# Residual dangling bonds after a hydrogen anneal

A dangling bond at the interface between silicon and its oxide is either bare or capped by hydrogen. This guide derives the bare fraction during an anneal, the floor that it approaches in hydrogen, and what becomes of that floor when the hydrogen is taken away. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The model interface has a fixed areal density $N_0$ of identical, independent sites. Write a bare site as $\mathrm{X^\bullet}$ and a capped one as $\mathrm{XH}$. Two reactions change the state of a site:

$$
\mathrm{X^\bullet + H_2 \to XH + H} \qquad\text{(passivation)},
$$

$$
\mathrm{XH \to X^\bullet + H} \qquad\text{(dissociation)}.
$$

The premises are:

1. The temperature $T$ and the concentration $[\mathrm{H_2}]$ at the sites are constant during the anneal.
2. A bare site is passivated with probability $a$ per unit time, where $a=k_f[\mathrm{H_2}]$.
3. A capped site dissociates with probability $k_d$ per unit time.
4. Atomic hydrogen released by either reaction leaves without reacting with another site.
5. Both rate coefficients follow Arrhenius laws with single barriers and constant prefactors:

$$
k_f=A_f\,e^{-E_f/k_BT},\qquad k_d=A_d\,e^{-E_d/k_BT}.
$$

Here $a$ and $k_d$ are rates in inverse seconds, $k_f$ is a volume per time, and the energies are per site. The bare fraction is $u(t)$, with $u(0)=u_0$ and $0\le u_0\le 1$. The number of sites is large enough for $u$ to be treated as the mean fraction.

## 2. From probabilities to a rate equation

**Predict.** Which two groups of sites contribute to the bare fraction a short time $\Delta t$ later?

The first group was bare and stayed bare. The second was capped and dissociated. To first order in $\Delta t$,

$$
u(t+\Delta t)=u(t)\,(1-a\,\Delta t)+[1-u(t)]\,k_d\,\Delta t .
$$

Subtract $u(t)$, divide by $\Delta t$ and let $\Delta t\to0$:

$$
\frac{\mathrm{d}u}{\mathrm{d}t}=-a\,u+k_d(1-u).
$$

Collecting the terms in $u$ gives

$$
\frac{\mathrm{d}u}{\mathrm{d}t}+\lambda u=k_d,\qquad \lambda=a+k_d .
$$

The two rates add in $\lambda$, although the reactions push $u$ in opposite directions. Passivation removes bare sites in proportion to $u$, while dissociation supplies them in proportion to $1-u$. Both contributions therefore become less favourable to further growth as $u$ rises.

## 3. Solving the equation

**Predict.** Which factor turns the left-hand side into the derivative of a single product?

The factor is $e^{\lambda t}$, since

$$
\frac{\mathrm{d}}{\mathrm{d}t}\left(u\,e^{\lambda t}\right)
=e^{\lambda t}\left(\frac{\mathrm{d}u}{\mathrm{d}t}+\lambda u\right)
=k_d\,e^{\lambda t}.
$$

Integrate from $0$ to $t$, with $s$ as the integration variable and $\lambda>0$:

$$
u(t)\,e^{\lambda t}-u_0=k_d\int_0^t e^{\lambda s}\,\mathrm{d}s
=\frac{k_d}{\lambda}\left(e^{\lambda t}-1\right).
$$

Multiply by $e^{-\lambda t}$ and rearrange:

$$
\boxed{\,u(t)=u_\infty+(u_0-u_\infty)\,e^{-(a+k_d)t},\qquad
u_\infty=\frac{k_d}{a+k_d}\,}
$$

At $t=0$ this returns $u_0$. As $t\to\infty$ the exponential vanishes and $u\to u_\infty$.

**Predict.** Can the bare fraction overshoot $u_\infty$ before settling?

It cannot. The difference $u-u_\infty$ equals its initial value times a positive, decreasing factor, so it keeps its sign. An interface that starts above $u_\infty$ is improved by the anneal, and one that starts below it is degraded.

The time to reach a chosen fraction $u_*$ between $u_0$ and $u_\infty$ follows by taking a logarithm:

$$
t_*=\frac{1}{a+k_d}\,\ln\frac{u_0-u_\infty}{u_*-u_\infty}.
$$

## 4. Reading the floor

At $u=u_\infty$ the reactions continue, but their rates balance:

$$
a\,u_\infty=k_d(1-u_\infty)=\frac{a\,k_d}{a+k_d}.
$$

One passivation followed by one dissociation returns the site to its initial state. The sum of the two reactions is $\mathrm{H_2\to2H}$. The floor is thus a steady state sustained by a supply of $\mathrm{H_2}$ and the removal of atomic hydrogen. Since the reactions are not each other's reverse, $E_d-E_f$ is a difference between the barriers of two different reactions. The premises do not identify it with the reaction energy of either one.

**Predict.** What does $u_\infty$ become when passivation is much faster than dissociation?

Set $r=k_d/a$. Then

$$
u_\infty=\frac{r}{1+r}.
$$

For $r\ll1$ the denominator tends to 1, and the Arrhenius laws give

$$
\boxed{\,u_\infty\simeq\frac{k_d}{k_f[\mathrm{H_2}]}
=\frac{A_d}{A_f[\mathrm{H_2}]}\,
\exp\!\left(-\frac{E_d-E_f}{k_BT}\right)\,}
$$

The error follows from the same algebra:

$$
\frac{r-u_\infty}{u_\infty}=(1+r)-1=r.
$$

The simplified floor is therefore too high by the relative amount $k_d/a$. A tolerated relative error $\varepsilon$ requires $k_d\le\varepsilon a$.

## 5. How temperature and hydrogen move the floor

The sensitivities can be found without assuming $k_d\ll a$. Let $\rho=a/k_d$ and $\beta=1/(k_BT)$, so that

$$
u_\infty=\frac{1}{1+\rho},\qquad
\ln\rho=\ln\frac{A_f[\mathrm{H_2}]}{A_d}+\beta(E_d-E_f).
$$

Differentiating the logarithm of the floor gives

$$
\mathrm{d}\ln u_\infty=-\frac{\mathrm{d}\rho}{1+\rho}
=-\frac{\rho}{1+\rho}\,\mathrm{d}\ln\rho
=-(1-u_\infty)\,\mathrm{d}\ln\rho .
$$

Hence

$$
\left(\frac{\partial\ln u_\infty}{\partial\ln[\mathrm{H_2}]}\right)_{T}=-(1-u_\infty),
$$

$$
\left(\frac{\partial\ln u_\infty}{\partial\beta}\right)_{[\mathrm{H_2}]}
=-(1-u_\infty)(E_d-E_f).
$$

When $u_\infty\to0$, these become the inverse dependence on hydrogen concentration and the Arrhenius slope of the simplified floor. When the floor is not small, both sensitivities are reduced by the factor $1-u_\infty$.

**Predict.** Suppose that the pressure $p$ is held fixed instead of $[\mathrm{H_2}]$, and that the sites see an ideal gas with $[\mathrm{H_2}]=p/(k_BT)=p\beta$. What is added to the slope?

Now $\ln\rho$ contains the extra term $\ln\beta$, whose derivative is $1/\beta=k_BT$. Therefore

$$
\left(\frac{\partial\ln u_\infty}{\partial\beta}\right)_{p}
=-(1-u_\infty)(E_d-E_f+k_BT).
$$

**Predict.** Let $E_d>E_f>0$ and hold $[\mathrm{H_2}]$ fixed at a nonzero value. Does a cooler anneal leave fewer bare bonds?

It has a lower floor, because $\beta$ rises. It also approaches that floor more slowly, because both terms in $\lambda=a+k_d$ fall. The residue after a finite anneal must therefore be calculated from the full $u(t)$, which contains both effects.

## 6. Removing the hydrogen

In the vacuum anneal, $[\mathrm{H_2}]=0$, so $a=0$. By premise 4, released atomic hydrogen does not cap another site. Dissociation is then the remaining reaction.

**Predict.** Which expression for the floor may be used here: $k_d/a$ or $k_d/(a+k_d)$?

The first was derived for $k_d\ll a$, a condition that vacuum violates. The second holds for any nonnegative $a$ with $k_d>0$, and at $a=0$ it gives

$$
u_\infty=\frac{k_d}{k_d}=1.
$$

The long-time limit is a completely bare set of sites. Substitution into the full solution gives

$$
\boxed{\,u(t)=1-(1-u_0)\,e^{-k_dt}\,}
$$

Equivalently, the capped fraction $1-u$ decays exponentially. Each initially capped site survives to time $t$ with probability $e^{-k_dt}$, and its mean lifetime is

$$
\int_0^\infty e^{-k_dt}\,\mathrm{d}t=\frac{1}{k_d}.
$$

The general expression for $t_*$ becomes, for $u_0\le u_*<1$,

$$
t_*=\frac{1}{k_d}\ln\frac{1-u_0}{1-u_*}.
$$

The passivation parameters $A_f$ and $E_f$ have disappeared. A vacuum anneal in this model therefore depends on the dissociation parameters, the temperature, the duration and the initial fraction.

## 7. Numerical illustration: vacuum at 600 °C

Take a model interface that enters vacuum after a hydrogen anneal. The conditions and parameters are:

| Quantity | Value | Status |
|---|---:|---|
| Temperature | 600 °C | given |
| Duration $t$ | 1800 s | given |
| Initial bare fraction $u_0$ | 0.01 | assumed |
| Total site density $N_0$ | 10¹² cm⁻² | assumed |
| Dissociation prefactor $A_d$ | 10¹³ s⁻¹ | assumed |
| Dissociation barrier $E_d$ | 2.8 eV | assumed |

**Predict.** Before using the numbers, decide whether the bare fraction will rise or fall.

It must rise, because $u_0<1$ and the vacuum floor is 1.

**Step 1: thermal energy.** Adding 273.15 K to the Celsius reading gives $T=$ 873.15 K. The thermal energy $k_BT$ is 0.07524 eV.

**Step 2: dissociation rate.** The Arrhenius law gives

$$
k_d=A_d\,e^{-E_d/k_BT},
$$

which evaluates to 6.90 × 10⁻⁴ s⁻¹. The mean lifetime of a capped site is 1450 s.

**Step 3: dimensionless exposure.** The product $k_dt$ is 1.24. An initially capped site thus remains capped with probability 0.289.

**Step 4: bare fraction.** The vacuum solution gives $u(t)=$ 0.714. The corresponding bare density $N_0u(t)$ is 7.14 × 10¹¹ cm⁻², compared with 1.00 × 10¹⁰ cm⁻² at the start.

**Step 5: time to half bare.** Setting $u_*=1/2$ gives

$$
t_{1/2}=\frac{\ln[2(1-u_0)]}{k_d},
$$

or 991 s. This is shorter than the anneal, so more than half of the model's sites are bare at its end. These values belong to the model with the assumed parameters listed above.

Temperature is varied in the plot of the final bare fraction $u(t)$, while the vacuum anneal time of 1800 s, $u_0=$ 0.01, $A_d$ and $E_d$ are held fixed. The fraction stays close to $u_0$ at the cool end, then rises steeply and levels off at the vacuum floor of 1. The anneal at 600 °C lies on the steep part, where a modest change in temperature strongly alters the residue.

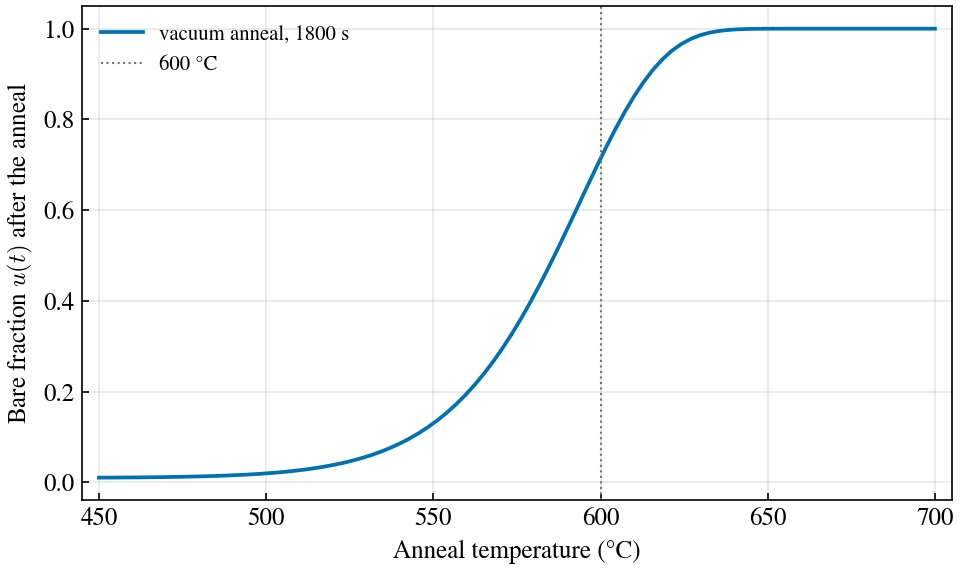

